Appendix. Response of the mixed potential and corrosion rate of a model ruthenium film in periodate

Model

A film at open circuit supports two assumed reactions:

Ru + 2H₂O → RuO₂ + 4H⁺ + 4e⁻,
IO₄⁻ + 2H⁺ + 2e⁻ → IO₃⁻ + H₂O.

The premises are a steady state at uniform potential E, an ideal solution, and no reverse reactions, transport limits or ohmic drop. The anodic and cathodic current densities, both counted positive, obey

ia = i0a exp[(E − Ea)/ba],  ic = i0c exp[−(E − Ec)/bc].  (1)

Here Ea and Ec are equilibrium potentials on a common scale, i0a and i0c exchange current densities, and ba and bc constant positive Tafel slopes per e-fold of current. At fixed E we assume ia ∝ θ/[H⁺] and ic ∝ [IO₄⁻][H⁺], where the oxide-free area fraction θ is an independent parameter set by the pad.

Charge balance requires ia = ic = icorr. Taking logarithms, with all currents in one unit, and solving gives

Ecorr = [bc Ea + ba Ec + ba bc ln(i0c/i0a)]/(ba + bc),  (2)

ln icorr = [ba ln i0a + bc ln i0c + Ec − Ea]/(ba + bc).  (3)

By Faraday's law the metal recedes at v = Ω icorr/(4e), with Ω the atomic volume and e the elementary charge.

Assume Ea = 0.4 V, Ec = 1.2 V, ba = 50 mV, bc = 100 mV, i0a = 0.0001 A/m², i0c = 0.01 A/m² and Ω = 0.014 nm³. The model then has Ecorr = 0.820 V, icorr = 0.446 A/m² and v = 0.585 nm/min.

Question

How do Ecorr and v respond when, separately, (a) the periodate concentration doubles, (b) abrasion raises θ fivefold from a value below 1/5, (c) the pH rises by one unit, or (d) an inhibitor blocks half the sites of both reactions?

Reasoning

Since ia rises and ic falls with E, excess reduction raises the balance potential and excess oxidation lowers it.

(a) Reduction strengthens. The potential climbs the unchanged anodic curve, so v increases.

(b) Oxidation strengthens. The potential falls along the unchanged cathodic curve, so v again increases.

(c) At fixed E, ia grows tenfold and ic shrinks tenfold, so the potential falls. A drop of ba ln 10 restores the original ia, but leaves ic smaller because bc > ba. The potential falls further, and v decreases.

(d) Both currents halve. The potential stays and v halves.

Calculation

Let a change multiply ia by A and ic by C at fixed E. Substituting A i0a for i0a and C i0c for i0c in (2) and (3) gives the shift and the new rate v′:

ΔEcorr = [ba bc/(ba + bc)] ln(C/A),  (4)

v′/v = A^[ba/(ba + bc)] C^[bc/(ba + bc)].  (5)

Change | A | C | ΔEcorr (mV) | v′/v
(a) periodate | 1 | 2 | +23.1 | 1.59
(b) abrasion | 5 | 1 | −53.6 | 1.71
(c) pH | 10 | 1/10 | −154 | 0.464
(d) inhibitor | 1/2 | 1/2 | 0 | 1/2

The factor C already contains the Nernst shift. In (a), at T = 298 K and fixed iodate concentration, Ec rises by δ = (kB T/2e) ln 2 = 8.90 mV, with kB Boltzmann's constant. Then i0c grows by the factor 2 exp(−δ/bc) = 1.83, and inserting both changes in (2) and (3) reproduces row (a).

Changes (b) and (c) both lower the potential but move the rate in opposite directions. The sign of ΔEcorr by itself therefore does not tell whether corrosion accelerates.

The current densities of (1) are plotted against E for the assumed parameters, together with their multiples after changes (b) and (c). The original curves cross at 0.820 V and 0.446 A/m², the level of the horizontal line. Abrasion moves the crossing to that of 5ia with ic, at 0.767 V and above this line, whereas the higher pH moves it to that of 10ia with ic/10, at 0.667 V and below the line.

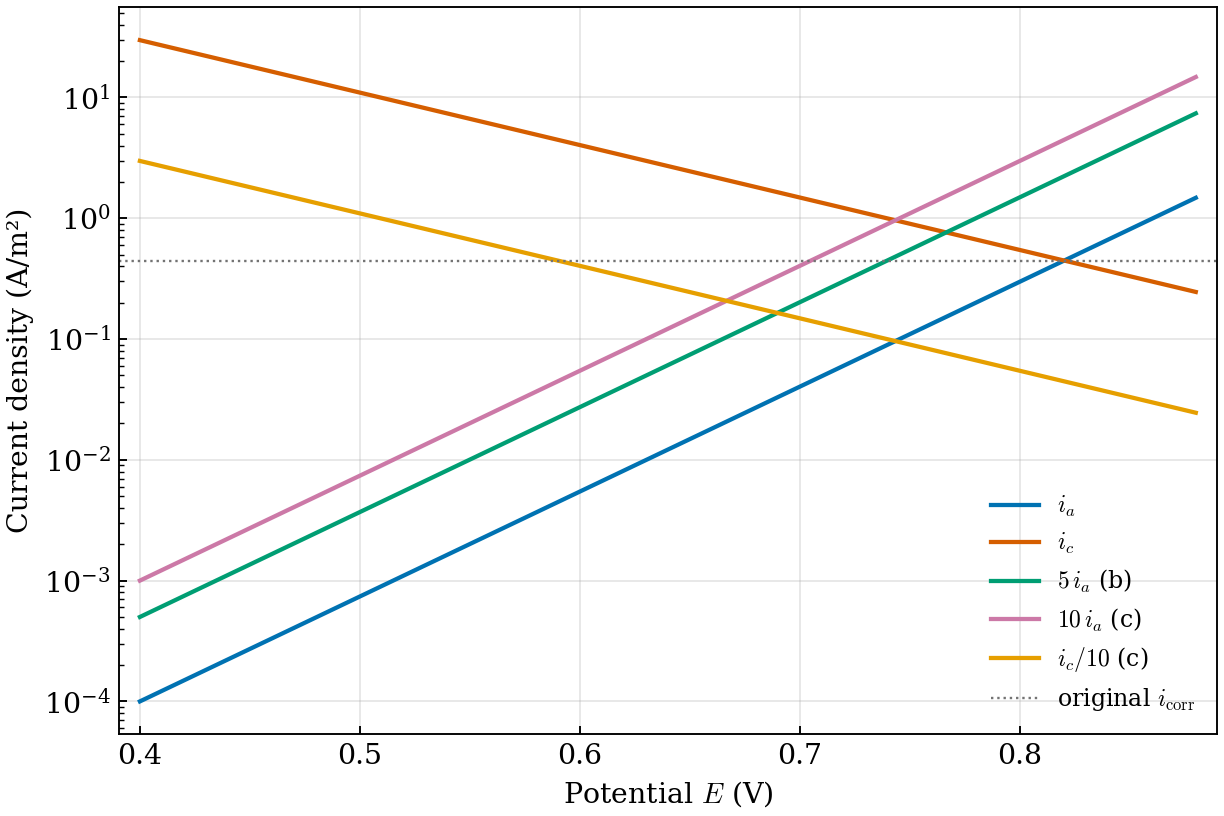

